# Gaussian energy landscape: one band of basins, one frequency

A Gaussian count of basin depths and a basin free energy that is linear in the depth fix the mean depth, the configurational entropy and the Kauzmann temperature of a supercooled liquid in closed form. A model with one band of basins and one vibrational frequency gives the same three formulas for any number of molecules, down to a single one.

## Conventions and the partition sum

We take $N$ identical classical molecules at fixed volume and temperature $T$, with $\beta = 1/k_BT$. Each configuration is assigned to the local minimum of the potential energy that steepest descent reaches from it. The minimum is an **inherent structure**, and the configurations that lead to it form its **basin**. Basins that differ by a relabelling of molecules are counted once.

The potential energy at the minimum is $E = Ne$. We call $e$ the depth, so a lower $e$ means a deeper basin. The symbols $e$ and $f$ denote energies per molecule, and $s$ denotes an entropy per molecule in units of $k_B$.

Splitting the configuration integral into basins gives

$$Z = \sum_i e^{-\beta (E_i + F_{\mathrm{vib},i})},$$

where $F_{\mathrm{vib},i}$ is the free energy of the motion inside basin $i$, measured from its minimum. We group the basins by depth. Their number at depth $e$ is $\exp[N s_{\mathrm{conf}}(e)]$, and the mean of $\exp(-\beta F_{\mathrm{vib},i})$ over them defines $\exp[-N\beta f_{\mathrm{vib}}(e,T)]$. Up to a factor whose logarithm grows more slowly than $N$, the result is the Stillinger–Weber sum

$$Z = \int de\, \exp\{N[s_{\mathrm{conf}}(e) - \beta e - \beta f_{\mathrm{vib}}(e,T)]\}. \tag{1}$$

## The general statement

The statement rests on four premises.

**Premise 1.** The count of basins is Gaussian, with positive constants $\alpha$ and $\sigma$:

$$s_{\mathrm{conf}}(e) = \alpha - \frac{(e-E_0)^2}{2\sigma^2}. \tag{2}$$

This holds for $|e-E_0| \le \sigma\sqrt{2\alpha}$, where $s_{\mathrm{conf}} \ge 0$, and there are no basins outside that interval.

**Premise 2.** The basin free energy is linear in the depth, with a slope $b$ that depends on neither $e$ nor $T$:

$$\beta f_{\mathrm{vib}}(e,T) = a(T) + b\,e. \tag{3}$$

**Premise 3.** The slope obeys $|b| < \sqrt{2\alpha}/\sigma$.

**Premise 4.** The system is large, $N \to \infty$.

By Laplace's method, the depth at which the exponent of (1) is largest dominates the integral. Setting the derivative of the exponent to zero gives $-(e-E_0)/\sigma^2 = \beta + b$. The mean depth is therefore

$$e_{\mathrm{IS}}(T) = E_0 - \sigma^2(\beta + b). \tag{4}$$

Inserting this depth into (2) gives the configurational entropy at temperature $T$:

$$s_{\mathrm{conf}}(T) = \alpha - \tfrac12\sigma^2(\beta+b)^2. \tag{5}$$

The **Kauzmann temperature** $T_K$ is the temperature at which (5) reaches zero on cooling. There $\beta + b = \sqrt{2\alpha}/\sigma$, so

$$k_BT_K = \frac{1}{\sqrt{2\alpha}/\sigma - b}. \tag{6}$$

Premise 3 makes $T_K$ positive and keeps the depth (4) inside the allowed interval at every $T > T_K$. For $T \le T_K$ the largest exponent lies at the lower end of the interval. The liquid then stays at $e_K = E_0 - \sigma\sqrt{2\alpha}$, with $s_{\mathrm{conf}} = 0$.

We abbreviate

$$\lambda = \beta + b, \qquad x = \frac{e-E_0}{\sigma}, \qquad u = \sigma\lambda, \qquad u_K = \sqrt{2\alpha}.$$

In these variables the statement reads $x = -u$ and $s_{\mathrm{conf}} = (u_K^2-u^2)/2$, and the Kauzmann point is $u = u_K$.

## The smallest model

The molecules are rigid triangles of three sites, which is what we mean by a liquid of the Lewis–Wahnström o-terphenyl type. Each has three translational and three rotational coordinates. We specify the landscape of this model liquid directly, through two ingredients.

**One band.** The basins form a continuous band with density

$$\Omega(E) = \frac{e^{\alpha N}}{\sqrt{2\pi N\sigma^2}}\exp\left[-\frac{(E-NE_0)^2}{2N\sigma^2}\right] \tag{7}$$

on the whole real axis. Its total weight is $e^{\alpha N}$, its mean is $NE_0$ and its variance is $N\sigma^2$. The weight need not be an integer, and $N$ may be 1. We call this the uncut band, because it keeps the tails that premise 1 removes.

**One frequency.** Inside a basin, all $6N$ coordinates are classical harmonic oscillators with a common angular frequency,

$$H = Ne + \frac12\sum_{j=1}^{6N}\left[p_j^2 + \omega(e)^2q_j^2\right], \qquad \omega(e) = \omega_0\exp\left[\frac{b(e-E_0)}{6}\right].$$

The $q_j$ are mass-weighted coordinates and the $p_j$ are their momenta. For $b<0$ the deeper basins have the higher frequency, so they are stiffer.

One oscillator has the partition function

$$\int\frac{dp\,dq}{2\pi\hbar}\,e^{-\beta(p^2+\omega^2q^2)/2} = \frac{1}{\beta\hbar\omega}.$$

Six of them per molecule give

$$\beta f_{\mathrm{vib}} = 6\ln[\beta\hbar\omega(e)] = 6\ln(\beta\hbar\omega_0) + b(e-E_0).$$

This has the form (3), with $a(T) = 6\ln(\beta\hbar\omega_0) - bE_0$.

## Solution in closed form

### Partition function

The factor $e^{-Na}$ is the same for every basin, so

$$Z = e^{-Na}\,Q(\lambda), \qquad Q(\lambda) = \int dE\,\Omega(E)\,e^{-\lambda E}.$$

The basins are thus populated with $\lambda = \beta + b$ in the place of $\beta$. We change the variable to $x$ and complete the square, $-x^2/2 - ux = u^2/2 - (x+u)^2/2$:

$$Q = e^{N(\alpha - \lambda E_0 + u^2/2)}\,\sqrt{\frac{N}{2\pi}}\int dx\;e^{-N(x+u)^2/2}. \tag{8}$$

Over the whole axis the integral cancels the square root in front of it. Hence

$$\frac{\ln Z}{N} = \alpha - a(T) - \lambda E_0 + \tfrac12\sigma^2\lambda^2 \tag{9}$$

for every $N$.

### Mean depth

The probability density of the occupied depth is $P(E) = \Omega(E)e^{-\lambda E}/Q$. By (8) it is a Gaussian in $x$ with mean $-u$ and variance $1/N$. Cooling shifts the distribution without changing its width:

$$\langle e\rangle = E_0 - \sigma^2(\beta+b), \qquad \langle e^2\rangle - \langle e\rangle^2 = \frac{\sigma^2}{N}.$$

The first of these is (4). The frequency $\omega_0$ has dropped out.

### Configurational entropy

A single basin of energy $E$ is occupied with probability $P/\Omega = e^{-\lambda E}/Q$. At finite $N$ we define the configurational entropy as the Gibbs entropy of these probabilities:

$$s_{\mathrm{conf}} = -\frac1N\int dE\,P\ln\frac{P}{\Omega} = \frac{\ln Q}{N} + \lambda\langle e\rangle. \tag{10}$$

We insert $\ln Q/N = \alpha - \lambda E_0 + u^2/2$ and $\lambda\langle e\rangle = \lambda E_0 - u^2$. The terms in $E_0$ cancel and leave $s_{\mathrm{conf}} = \alpha - u^2/2$, which is (5). Its zero on cooling is (6). No large-$N$ limit was taken, so the uncut band gives all three formulas exactly, even for $N=1$.

### Heat capacity

The internal energy follows from (9) as $U/N = -\partial(\ln Z/N)/\partial\beta = e_{\mathrm{IS}} + 6k_BT$. The heat capacity per molecule is then

$$\frac{c_V}{k_B} = 6 + \sigma^2\beta^2. \tag{11}$$

The total entropy $\ln Z/N + \beta U/N$ is the sum of $s_{\mathrm{conf}}$ and the vibrational entropy $s_{\mathrm{vib}} = 6 - 6\ln[\beta\hbar\omega(e_{\mathrm{IS}})]$. The two parts contribute to (11) as

$$T\frac{ds_{\mathrm{conf}}}{dT} = \sigma^2\beta(\beta+b), \qquad T\frac{ds_{\mathrm{vib}}}{dT} = 6 - b\sigma^2\beta.$$

The configurational share of the excess $\sigma^2\beta^2$ is therefore $1 + bk_BT$. The rest is vibrational entropy, which changes because the frequency follows the depth.

## Why nothing smaller works

**The frequency.** A harmonic basin with frequencies $\omega_j$ has $\beta F_{\mathrm{vib}} = \sum_j\ln(\beta\hbar\omega_j)$. The spectrum enters through its geometric mean, so a single frequency can represent it. Premise 2 then requires $\ln\omega$ to be linear in $e$, which is the law we chose.

**The band.** Take any temperature-independent distribution of basins at fixed $N$, discrete or continuous, with the basin free energy (3). Suppose that its $Q$ is finite and that (4) holds on an open interval of $\lambda$. Since $N\langle e\rangle = -d\ln Q/d\lambda$, integration gives

$$\ln Q = \text{const} - N\lambda E_0 + \tfrac12N\sigma^2\lambda^2$$

on that interval. Up to a constant factor, this $Q$ is the two-sided Laplace transform of (7). By the uniqueness theorem for that transform, its values on an open interval determine the distribution. The distribution must therefore be Gaussian, and no finite set of levels gives (4) over a range of temperatures.

**Two levels.** To see what is lost, replace the band for $N=1$ by two levels at $E_0\pm\sigma$, each of weight $e^\alpha/2$, and keep the frequency law. The total weight, the mean and the variance are those of the band. Now $Q = e^{\alpha-\lambda E_0}\cosh u$, and the mean depth and the entropy (10) become

$$e_2 = E_0 - \sigma\tanh u = E_0 - \sigma\left(u - \frac{u^3}{3} + \dots\right),$$

$$s_2 = \alpha + \ln\cosh u - u\tanh u = \alpha - \frac{u^2}{2} + \frac{u^4}{4} - \dots$$

The leading terms reproduce (4) and (5). However, $ds_2/du = -u/\cosh^2u$, so for $u>0$ the entropy falls steadily towards its limit $\alpha - \ln 2$. For $\alpha > \ln 2$ the two-level model has no Kauzmann temperature.

## Numbers

We assume the following round parameters. All results below belong to this model landscape and are not data for o-terphenyl.

| Parameter | Meaning | Assumed value |
|---|---|---|
| $\alpha$ | logarithm of the total weight, per molecule | 2 |
| $E_0$ | centre of the band | −800 meV |
| $\sigma$ | width parameter of the band | 40 meV |
| $b$ | slope of $\beta f_{\mathrm{vib}}$ | −0.01 meV$^{-1}$ |

They give $\sqrt{2\alpha}/\sigma$ = 0.0500 meV$^{-1}$, so premise 3 is met. Equation (6) gives $k_BT_K$ = 16.7 meV, or $T_K$ = 193.4 K. The depth at that temperature is $e_K$ = -880.0 meV, and the frequency there is 1.14 times $\omega_0$.

At $T$ = 250 K, for example, $k_BT$ = 21.5 meV and $\lambda$ = 0.0364 meV$^{-1}$, so $u$ = 1.457. The mean depth lies $\sigma u$ = 58.3 meV below the centre of the band, and the entropy is $\alpha - u^2/2$ = 0.939. The table repeats this calculation for the uncut band and sets the two-level model beside it.

| $T$ (K) | $u$ | $e_{\mathrm{IS}}$ (meV) | $s_{\mathrm{conf}}$ | $c_V/k_B$ | $e_2$ (meV) | $s_2$ |
|---|---|---|---|---|---|---|
| 400 | 0.760 | -830.4 | 1.711 | 7.35 | -825.7 | 1.777 |
| 300 | 1.147 | -845.9 | 1.342 | 8.39 | -832.7 | 1.613 |
| 250 | 1.457 | -858.3 | 0.939 | 9.45 | -835.9 | 1.510 |
| 200 | 1.921 | -876.8 | 0.155 | 11.39 | -838.3 | 1.409 |
| 193.4 | 2.000 | -880.0 | 0 | 11.76 | -838.6 | 1.397 |

The two-level depth cannot pass $E_0-\sigma$ = -840.0 meV, and its entropy cannot fall below $\alpha-\ln 2$ = 1.307. In the band at $T_K$, the configurational share of the excess heat capacity is 0.833.

### The mean depth does not determine the Kauzmann temperature

As a function of $\beta$, equation (4) is a straight line with slope $-\sigma^2$ and intercept $E_0-\sigma^2b$. Changing $b$ to $b'$ and $E_0$ to $E_0' = E_0+\sigma^2(b'-b)$ leaves this line unchanged, and the heat capacity (11) with it. Equation (6) does change. With the same $\alpha$ and $\sigma$, and two further assumed slopes, we find:

| Slope (meV$^{-1}$) | Deeper basins are | Centre of band (meV) | $T_K$ (K) |
|---|---|---|---|
| −0.01 | stiffer | -800 | 193.4 |
| 0 | equally stiff | -784 | 232.1 |
| 0.01 | softer | -768 | 290.1 |

Stiff basins have less vibrational entropy. When the deep basins are the stiff ones, the liquid must be cooled further to reach the depth at which $s_{\mathrm{conf}}$ vanishes. To fix $T_K$ from the line (4), we need $b$ and $\alpha$ as well.

## Cutting the band

Below $T_K$ the uncut band gives a negative entropy, because its mean depth moves into the tail where (2) is negative. To recover the low-temperature part of the general statement, we remove the tails as in premise 1 and keep $|x|\le u_K$.

Equation (8) still holds, with the limits $\pm u_K$ on the integral. The partition function of the uncut band is thereby multiplied by

$$W_N = \frac12\left[\operatorname{erfc}\left(\sqrt{\tfrac N2}\,(u-u_K)\right) - \operatorname{erfc}\left(\sqrt{\tfrac N2}\,(u+u_K)\right)\right],$$

where erfc is the complementary error function. Differentiating $\ln Q$ gives $\langle x\rangle = -u+\Delta_N$, with

$$\Delta_N = -\frac1N\frac{d\ln W_N}{du} = \frac{e^{-N(u-u_K)^2/2} - e^{-N(u+u_K)^2/2}}{\sqrt{2\pi N}\;W_N}.$$

Together with (10), this solves the cut band for every $N$:

$$\langle e\rangle = E_0 - \sigma u + \sigma\Delta_N, \qquad s_{\mathrm{conf}} = \alpha - \frac{u^2}{2} + u\Delta_N + \frac{\ln W_N}{N}. \tag{12}$$

There are three cases at large $N$.

**Above $T_K$.** Here $|u|<u_K$, so $W_N\to1$ and $\Delta_N\to0$, both exponentially in $N$. Equation (12) reduces to (4) and (5).

**At $T_K$.** Here $u=u_K$ and $W_N\to\frac12$. Apart from terms that are exponentially small in $N$,

$$\langle e\rangle = e_K + \sigma\sqrt{\frac{2}{\pi N}}, \qquad s_{\mathrm{conf}} = u_K\sqrt{\frac{2}{\pi N}} - \frac{\ln2}{N}.$$

The approach to the general statement is as $N^{-1/2}$.

**Below $T_K$.** Put $\delta = u-u_K>0$. The expansion $\operatorname{erfc}z = e^{-z^2}[1 - 1/(2z^2)+\dots]/(z\sqrt\pi)$ for large $z$ gives

$$\Delta_N = \delta + \frac{1}{N\delta} + O(N^{-2}), \qquad \ln W_N = -\frac{N\delta^2}{2} - \ln\left(\delta\sqrt{2\pi N}\right) + O(N^{-1}).$$

The terms of the entropy that do not depend on $N$ cancel, since $\alpha - u^2/2 + u\delta - \delta^2/2 = 0$. Up to terms of order $N^{-2}$, what remains is

$$\langle e\rangle = e_K + \frac{\sigma}{N\delta}, \qquad s_{\mathrm{conf}} = \frac1N\left[\frac u\delta - \ln\left(\delta\sqrt{2\pi N}\right)\right]. \tag{13}$$

As $N\to\infty$ the depth sticks at $e_K$ and the entropy vanishes, as in the general statement.

The next table evaluates (12) above, at and below $T_K$. Depths are in meV.

| $N$ | $\langle e\rangle$, 250 K | $s_{\mathrm{conf}}$, 250 K | $\langle e\rangle$, $T_K$ | $s_{\mathrm{conf}}$, $T_K$ | $\langle e\rangle$, 150 K | $s_{\mathrm{conf}}$, 150 K |
|---|---|---|---|---|---|---|
| 10 | -857.1 | 0.9785 | -869.9 | 0.4353 | -875.5 | 0.1144 |
| 100 | -858.3 | 0.9390 | -876.8 | 0.1526 | -879.4 | 0.0086 |
| 1000 | -858.3 | 0.9390 | -879.0 | 0.0498 | -879.9 | -0.0001 |
| general statement | -858.3 | 0.9390 | -880.0 | 0 | -880.0 | 0 |

For each of the three sizes, the depth departs most from the general statement at $T_K$. The entropy for $N$ = 1000 at 150 K is negative because the logarithm in (13) outweighs $u/\delta$. A continuous band permits this, since $P/\Omega$ is not bounded by 1, and by (13) the negative value vanishes as $(\ln N)/N$. At the same temperature the uncut band gives $\langle e\rangle$ = -907.8 meV and $s_{\mathrm{conf}}$ = -1.630 for every $N$.

In the limit $N\to\infty$ the mean depth of the cut band is continuous at $T_K$, so there is no latent heat. Its temperature derivative jumps to zero on cooling. The heat capacity $c_V/k_B$ therefore drops to 6, by

$$\left(\frac{\sigma}{k_BT_K}\right)^2 = \left(\sqrt{2\alpha}-b\sigma\right)^2,$$

which is 5.76 for the assumed parameters.

A sharp kink at $T_K$ appears only in the cut band with $N\to\infty$, as the plot of the mean depth against temperature shows for the assumed $\alpha$, $E_0$, $\sigma$ and $b$. For $N$ = 10 and $N$ = 100 the kink is rounded, and the depth approaches $e_K$ = -880.0 meV from above on cooling. The uncut band passes through $e_K$ and keeps falling, while the two-level depth stays above $E_0-\sigma$ = -840.0 meV.

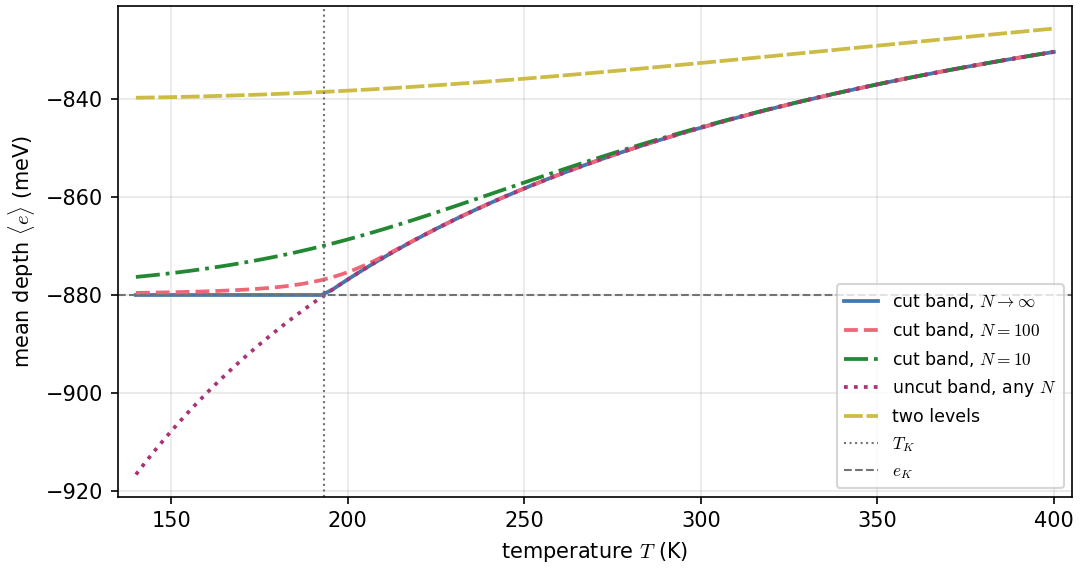

## Comparison with the general statement

| Model | Mean depth (4) and entropy (5) | Kauzmann temperature (6) | Below $T_K$ |
|---|---|---|---|
| Two levels | leading terms in $u$ | none for $\alpha>\ln2$ | entropy stays above $\alpha-\ln2$ |
| Uncut band, any $N$ | exact | exact zero of the entropy | (4) and (5) continue, entropy negative |
| Cut band, finite $N$ | corrected as in (12) | smooth crossover | depth approaches $e_K$ as in (13) |
| Cut band, $N\to\infty$ | exact above $T_K$ | kink in the mean depth | depth $e_K$, entropy zero |

Equations (4) to (6) follow from the Gaussian count (2) and the linear basin free energy (3), for classical molecules at fixed volume with constant $\alpha$, $E_0$, $\sigma$ and $b$, and with $|b|<\sqrt{2\alpha}/\sigma$. One uncut band and one frequency reproduce them at any $N$. The arrest at $e_K$ and the jump in the heat capacity follow when two further premises are added: the absence of basins below $e_K$, and the limit $N\to\infty$.